\section*{Profile and surface gap of a critical strip with unlike boundaries}

The attempt in Section~\ref{sec:wrong} applies the order-parameter profile of a strip with equal boundaries to a strip with unlike boundaries. The profile and the gap that it reaches are both wrong.

\section{Model and conventions}

A chain of Sr$_2$CuO$_3$ cut by nonmagnetic Pd impurities is represented by an assumed model, and all results below are the model's. A segment has spins $1/2$ on the sites $j=1,\dots,N$, with spacing $a$. The impurity sites $j=0$ and $j=N+1$ carry no spin and transmit no coupling, and their distance is $L=(N+1)a$. With spins in units of $\hbar$ and $J>0$,
\begin{equation}
H=J\sum_{j=1}^{N-1}B_j,\qquad
B_j=\tfrac12\left(S_j^+S_{j+1}^-+S_j^-S_{j+1}^+\right)+\lambda S_j^zS_{j+1}^z .
\label{eq:H}
\end{equation}
The segments are described by the isotropic case $\lambda=1$; the case $\lambda=0$ serves as a check. The eigenvalue $m$ of the total $S^z$ is an integer for even $N$ and a half-integer for odd $N$. Unless a temperature is given, averages are taken over the ground states with equal weights.

Bond $j$ lies at $y_j=(j+\tfrac12)a$. The order parameter $\phi$ is the alternating part of the bond energy, taken on a constant background $\bar b$:
\begin{equation}
b_j=\langle B_j\rangle=\bar b+(-1)^j\langle\phi(y_j)\rangle .
\label{eq:bond}
\end{equation}
Where $\langle\phi\rangle$ is positive, the odd-numbered bonds have the lower energy and are called strong.

Let $v$ be the velocity of the low-energy excitations and $\tau$ the imaginary time. With $u=v\tau$, the segment becomes an infinite strip of width $L$, with complex coordinate $w=u+iy$ and $0<y<L$. We assume that at distances large compared with $a$ the strip is described by a conformally invariant theory. This means that under an angle-preserving map $z(w)$ the order parameter is multiplied by a power of the local magnification,
\begin{equation}
\langle\phi(w)\rangle=\left|\frac{dz}{dw}\right|^{x}\langle\phi(z)\rangle .
\label{eq:rule}
\end{equation}
The exponent $x$ is the scaling dimension of $\phi$. An operator on the boundary obeys the same rule with its boundary scaling dimension $x_s$. For $\lambda=1$ we take $x=1/2$, the value $x_s=1$ for the operator that flips an end spin, and the des Cloizeaux--Pearson velocity $v=\pi Ja/(2\hbar)$.

The example has $N=99$ spins, an assumed coupling $J=200$~meV and an assumed spacing $a=0.4$~nm. Its length is $L=40$~nm, and its unit of energy is
\begin{equation}
\varepsilon=\frac{\pi\hbar v}{L}=\frac{\pi^2J}{2(N+1)}=9.87\ \mathrm{meV}.
\label{eq:eps}
\end{equation}

\section{The wrong attempt}
\label{sec:wrong}

\textbf{Step 1.} Take the half-plane $\operatorname{Im}z>0$ with one boundary condition along the whole real axis. Translation invariance makes the profile a function of the distance $\operatorname{Im}z$, and scale invariance makes that function a power:
\begin{equation}
\langle\phi(z)\rangle=A\,(\operatorname{Im}z)^{-x}.
\label{eq:half}
\end{equation}
We take $A>0$, which makes the first bond strong.

\textbf{Step 2.} Write $z=\rho e^{i\alpha}$ with $0<\alpha<\pi$. The map
\begin{equation}
w=\frac{L}{\pi}\ln z,\qquad \rho=e^{\pi u/L},\qquad \alpha=\frac{\pi y}{L}
\label{eq:map}
\end{equation}
turns the half-plane into the strip. The positive real axis becomes the edge $y=0$, and the negative real axis becomes the edge $y=L$. Also $|dz/dw|=\pi\rho/L$ and $\operatorname{Im}z=\rho\sin(\pi y/L)$.

\textbf{Step 3.} Each end of the segment is a Pd site, so the attempt gives both edges the same boundary condition for every $N$ and inserts \eqref{eq:half} into \eqref{eq:rule}. The factors of $\rho$ cancel and leave
\begin{equation}
\langle\phi(y)\rangle=\phi_{\mathrm{eq}}(y)\equiv A\left[\frac{L}{\pi}\sin\frac{\pi y}{L}\right]^{-x}.
\label{eq:equal}
\end{equation}

\textbf{Step 4.} On the uniform boundary, scale invariance makes the correlation of two end-spin operators proportional to $|z_1-z_2|^{-2x_s}$. Put $z_1=1$ and $z_2=e^{\pi u/L}$, and apply \eqref{eq:rule} to each operator. The correlation along the edge of the strip is then proportional to
\begin{equation}
\left[\frac{2L}{\pi}\sinh\frac{\pi u}{2L}\right]^{-2x_s},
\label{eq:corr}
\end{equation}
which falls as $e^{-\pi x_su/L}$ for $u\gg L$. A state of excitation energy $\Delta$ decays in imaginary time as $e^{-\Delta\tau/\hbar}$. The correlation length $\xi$ and the surface gap $\Delta$, the lowest cost of flipping a spin, are therefore
\begin{equation}
\xi=\frac{L}{\pi x_s},\qquad \Delta=\frac{\hbar v}{\xi}=x_s\varepsilon .
\label{eq:xi}
\end{equation}

\textbf{Wrong answer.} For $N=99$ the attempt gives a profile that is positive everywhere and symmetric about the centre. It gives $\xi=12.7$~nm and claims that a spin flip costs at least $9.87$~meV.

\section{The symptom}

The reflection $j\to N+1-j$ leaves $H$ unchanged. It sends bond $j$ to bond $N-j$ and $y$ to $L-y$, so $b_j=b_{N-j}$. Equation~\eqref{eq:bond} then requires
\begin{equation}
\langle\phi(L-y)\rangle=(-1)^N\langle\phi(y)\rangle .
\label{eq:mirror}
\end{equation}
For odd $N$ the profile must be antisymmetric and pass through zero at the centre, whereas \eqref{eq:equal} is symmetric and has no zero. In the example, the two central bonds $j=49$ and $j=50$ are mirror images and must have the same energy. The attempt makes their values of $b_j$ differ by $0.355\,Aa^{-1/2}$.

The gap fails a second symmetry test. For $\lambda=1$ the Hamiltonian commutes with the total spin, which is a half-integer for odd $N$. Every level, including the lowest, thus contains states with $m=-1/2$ and $m=+1/2$. Raising $m$ from one to the other costs no energy, in contradiction with the wrong answer.

\section{The faulty line}

The fault is Step 3, where identical impurities are taken to mean equal boundary conditions. A boundary condition refers to the field $\phi$, and the definition of $\phi$ contains the factor $(-1)^j$, counted from the left end. By reflection symmetry, both outermost bonds, $j=1$ and $j=N-1$, are strong. For even $N$ both have odd index, so $\phi$ is positive at both ends. For odd $N$ the last bond has even index, so $\phi$ is positive at the left end and negative at the right end.

Under the map \eqref{eq:map}, an odd segment is therefore a half-plane with one boundary condition on the positive real axis and another on the negative real axis. The condition switches at $z=0$ and at $z=\infty$. Such a switch is represented by a \emph{boundary-changing operator} placed at that point.

The switch at the origin removes the translation invariance on which \eqref{eq:half} rests. Rescaling about the origin remains a symmetry and leaves the angle $\alpha$ fixed, so the allowed form is
\begin{equation}
\langle\phi(z)\rangle=A\,(\operatorname{Im}z)^{-x}f(\alpha),\qquad f(0)=1,\quad f(\pi)=(-1)^N .
\label{eq:general}
\end{equation}
The attempt sets $f=1$, which violates the last condition for odd $N$. Step 4 inherits the fault, because its correlation function also presupposes a uniform boundary.

\section{The mended derivation}

\subsection*{Field and boundary values}

To find $f$, we specify the conformal theory. We assume a free field $\theta$ with statistical weight $e^{-\mathcal S}$ and no further terms in the action:
\begin{equation}
\mathcal S=\frac{1}{2\pi x}\int(\nabla\theta)^2\,du\,dy,\qquad \phi=C\cos2\theta,\quad C>0 .
\label{eq:action}
\end{equation}
In this description the density of $S^z$ is $\partial_y\theta/\pi$, the values $\theta$ and $\theta+\pi$ are equivalent, and an open end pins $\theta$ to a constant. Set $\theta=0$ at the left end. Integrating the spin density over the segment then fixes the value at the right end:
\begin{equation}
\theta(0)=0,\qquad \theta(L)=\pi m .
\label{eq:pin}
\end{equation}
There $\cos2\theta=\cos2\pi m=(-1)^N$, in agreement with \eqref{eq:mirror}. Integer $m$ means equal boundaries, and half-integer $m$ means unlike boundaries.

\subsection*{Profile}

The action keeps its form under a conformal map, so we can work in the half-plane. Split the field as
\begin{equation}
\theta=m\alpha+\tilde\theta ,
\label{eq:split}
\end{equation}
where $\tilde\theta$ vanishes on the real axis. The term $m\alpha$ solves Laplace's equation and takes the boundary values \eqref{eq:pin}. Integration by parts removes the cross term in the action, so the fluctuations $\tilde\theta$ are independent of $m$.

Their correlation $G$ solves $-\nabla^2G=\pi x\,\delta^2(z-z')$ and vanishes on the real axis. An image source at the conjugate point $\bar z'$ gives
\begin{equation}
G(z,z')=-\frac{x}{2}\ln\frac{|z-z'|}{|z-\bar z'|},\qquad
\langle\tilde\theta^2\rangle=\frac{x}{2}\ln\frac{2\operatorname{Im}z}{a}.
\label{eq:green}
\end{equation}
In the second expression the distance $|z-z'|$ has been cut off at $a$. Averaging over the Gaussian variable $\tilde\theta$ gives
\begin{equation}
\langle\phi(z)\rangle=C\cos(2m\alpha)\,e^{-2\langle\tilde\theta^2\rangle}
=A\,(\operatorname{Im}z)^{-x}\cos(2m\alpha),
\label{eq:halfm}
\end{equation}
with $A=C(a/2)^x$. This has the form \eqref{eq:general} with $f=\cos2m\alpha$. Rule \eqref{eq:rule} and map \eqref{eq:map} carry it to the strip:
\begin{equation}
\langle\phi(y)\rangle=A\left[\frac{L}{\pi}\sin\frac{\pi y}{L}\right]^{-x}\cos\frac{2\pi my}{L}.
\label{eq:profile}
\end{equation}

\subsection*{Boundary-changing operator and gap}

The term $m\alpha$ has a gradient of magnitude $|m|/\rho$. Its action in the half-ring $\rho_1<\rho<\rho_2$ is
\begin{equation}
\frac{1}{2\pi x}\int_{\rho_1}^{\rho_2}\!\rho\,d\rho\int_0^\pi\!d\alpha\,\frac{m^2}{\rho^2}
=h_m\ln\frac{\rho_2}{\rho_1},\qquad h_m=\frac{m^2}{2x}.
\label{eq:hm}
\end{equation}
The corresponding weight $(\rho_1/\rho_2)^{h_m}$ identifies $h_m$ as the scaling dimension of the boundary operator at the origin. The lowest boundary-changing operator has $m=\pm1/2$ and dimension $1/(8x)$, which is $1/4$ for the isotropic chain.

In the strip this weight becomes $e^{-\pi h_m(u_2-u_1)/L}$, which corresponds to an energy $h_m\varepsilon$. The fluctuations are standing waves $\sin(n\pi y/L)$ with $n=1,2,\dots$ and quanta of energy $n\varepsilon$. With occupation numbers $\nu_n=0,1,\dots$, the levels are
\begin{equation}
E=E_0(L)+\varepsilon\left(\frac{m^2}{2x}+\sum_{n\ge1}n\,\nu_n\right),
\label{eq:levels}
\end{equation}
where $E_0(L)$ is independent of $m$. The lowest cost of raising $m$ by one is a difference of two dimensions:
\begin{equation}
\Delta=\frac{\hbar v}{\xi}=\varepsilon\,(h_{m+1}-h_m)=\varepsilon\,\frac{2m+1}{2x}.
\label{eq:gap}
\end{equation}

For even $N$ the ground state has $m=0$. Equations \eqref{eq:profile} and \eqref{eq:gap} then reduce to \eqref{eq:equal} and \eqref{eq:xi}, with $x_s=1/(2x)$. At $x=1/2$ this gives $x_s=1$, the value used in the attempt.

For odd $N$ the ground states have $m=\pm1/2$, and both give the mended profile
\begin{equation}
\boxed{\;\langle\phi(y)\rangle=A\left[\frac{L}{\pi}\sin\frac{\pi y}{L}\right]^{-x}\cos\frac{\pi y}{L}\;}
\label{eq:odd}
\end{equation}
This profile is antisymmetric, as \eqref{eq:mirror} demands. Equation~\eqref{eq:gap} with $m=-1/2$ gives $\Delta=0$, so the length $\xi$ for a spin flip is infinite. Both symptoms are gone. At $x=1/2$, the energy $\varepsilon$ that the attempt took for the spin-flip gap is the distance from the ground doublet to the next level, which has $\nu_1=1$.

The wrong profile \eqref{eq:equal} is compared with the mended profile \eqref{eq:odd} in the figure, for $N=99$ and $x=1/2$, from the first bond to the last. The two agree near the left end, but the wrong one stays positive and is symmetric about the centre. The mended one passes through zero at $y=L/2$ and approaches the negative of the wrong one near the right end.

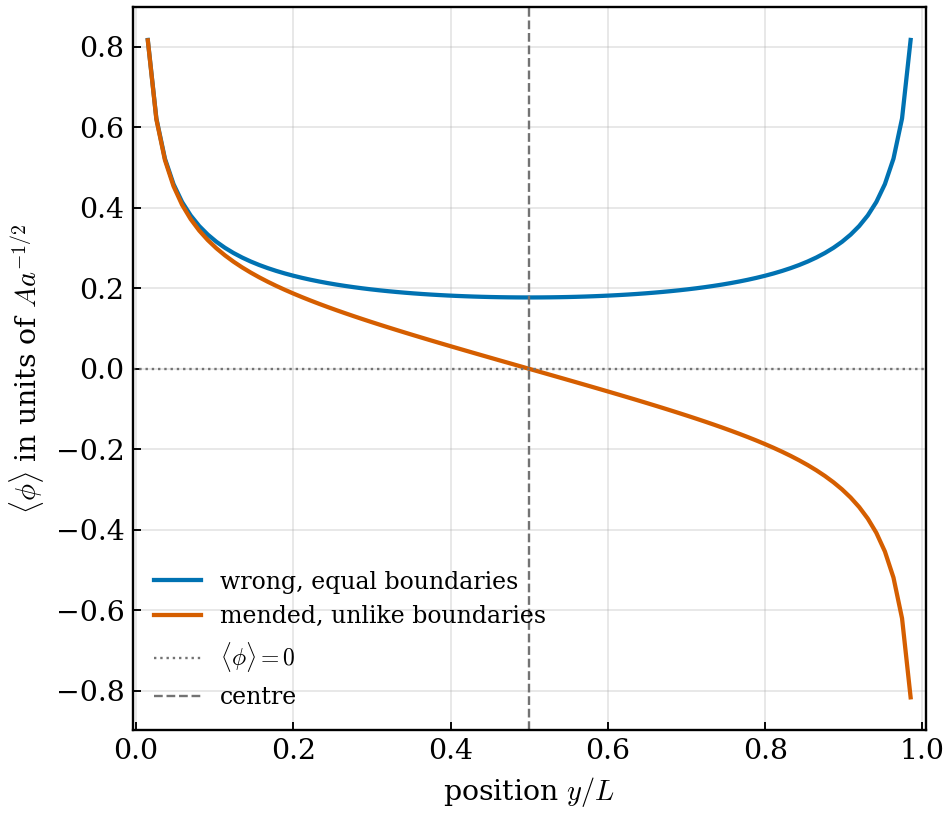

These results rest on isolated segments, on the action \eqref{eq:action} with pinned ends, and on distances $y$ and $L-y$ large compared with $a$.

\section{A check on the lattice}

For $\lambda=0$, the Jordan--Wigner transformation and a sign change on alternate sites turn \eqref{eq:H} into a tight-binding chain of free fermions with hopping $-J/2$. The orbitals are $\sqrt{2/(N+1)}\,\sin k_nj$, with $k_n=n\pi/(N+1)$ and energies $-J\cos k_n$. The slope at the band centre gives $\hbar v=Ja$. The lowest state of given $m$ fills $M=N/2+m$ orbitals, so
\begin{equation}
b_j=-\frac{2}{N+1}\sum_{n=1}^{M}\sin(k_nj)\,\sin\big(k_n(j+1)\big).
\label{eq:sum}
\end{equation}
Write each product as a difference of cosines, and use
\begin{equation}
\sum_{n=1}^{M}\cos2nt=\frac{\sin(2M+1)t}{2\sin t}-\frac12 .
\label{eq:cos}
\end{equation}
With $\eta=\pi/[2(N+1)]$ and $2M+1=N+1+2m$, the result is
\begin{equation}
b_j=-\frac{\cos2m\eta}{2(N+1)\sin\eta}
+(-1)^j\,\frac{a}{2\pi}\,\frac{\cos(2\pi my_j/L)}{(L/\pi)\sin(\pi y_j/L)} .
\label{eq:lattice}
\end{equation}
The alternating term is \eqref{eq:profile} with $x=1$ and $A=a/(2\pi)$, including the cosine that the attempt lacks.

The same sum gives the energy
\begin{equation}
E=-\frac{J}{2}\left(\frac{\cos2m\eta}{\sin\eta}-1\right).
\label{eq:latticeE}
\end{equation}
At fixed $m$ and large $N$, its $m$-dependent part tends to $Jm^2\eta=(\pi\hbar v/L)\,m^2/2$. This reproduces $h_m$ of \eqref{eq:hm} at $x=1$.

\section{The size of the error in the cut chain}

Return to $\lambda=1$ and $x=1/2$. For an odd segment, the wrong profile divided by the mended one is $1/\cos(\pi y/L)$, whatever the values of $A$ and $J$. At $y=L/4$ the attempt is too high by $41.4$\,\%. Throughout the right half it has the wrong sign, so it exchanges strong and weak bonds. The table gives both profiles for $N=99$, in units of $Aa^{-1/2}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
Bond $j$ & $y_j/L$ & Wrong, Eq.~\eqref{eq:equal} & Mended, Eq.~\eqref{eq:odd} & Wrong minus mended\\
\hline
$10$ & $0.105$ & $0.311$ & $0.295$ & $0.017$\\
$25$ & $0.255$ & $0.209$ & $0.146$ & $0.064$\\
$49$ & $0.495$ & $0.177$ & $0.003$ & $0.174$\\
$74$ & $0.745$ & $0.209$ & $-0.146$ & $0.355$\\
$89$ & $0.895$ & $0.311$ & $-0.295$ & $0.606$\\
\hline
\end{tabular}
\end{center}

The attempt puts the spin-flip gap at $9.87$~meV instead of zero. By using $m=0$, it also places the ground-state energy too low by $\varepsilon/4=2.47$~meV.

The false gap carries over to the magnetic response. For a field that couples to $m$, the zero-field susceptibility of a segment at temperature $T$ is proportional to $\langle m^2\rangle_T/(k_BT)$. The standing waves in \eqref{eq:levels} cancel from this average, and at $x=1/2$
\begin{equation}
\langle m^2\rangle_T=\frac{\sum_m m^2e^{-\varepsilon m^2/k_BT}}{\sum_m e^{-\varepsilon m^2/k_BT}} .
\label{eq:chi}
\end{equation}
At $T=20$~K, the integer values of $m$ implied by equal boundaries give $0.00647$. The half-integer values that belong to the odd segment give $0.250$. The attempt thus underestimates the susceptibility of this segment by a factor of $38.6$.

Finally, let each site hold a Pd impurity independently with probability $p$. The number of spins between successive impurities then has the distribution $p(1-p)^N$ for $N=0,1,\dots$, with mean $(1-p)/p$. The fraction of odd segments is
\begin{equation}
\sum_{n=0}^{\infty}p\,(1-p)^{2n+1}=\frac{1-p}{2-p}.
\label{eq:fraction}
\end{equation}
For $p=0.01$ the mean segment has $99$ spins, and $49.7$\,\% of the segments have odd $N$. In those that are long compared with $a$, the profile far from both ends is \eqref{eq:odd} in place of \eqref{eq:equal}.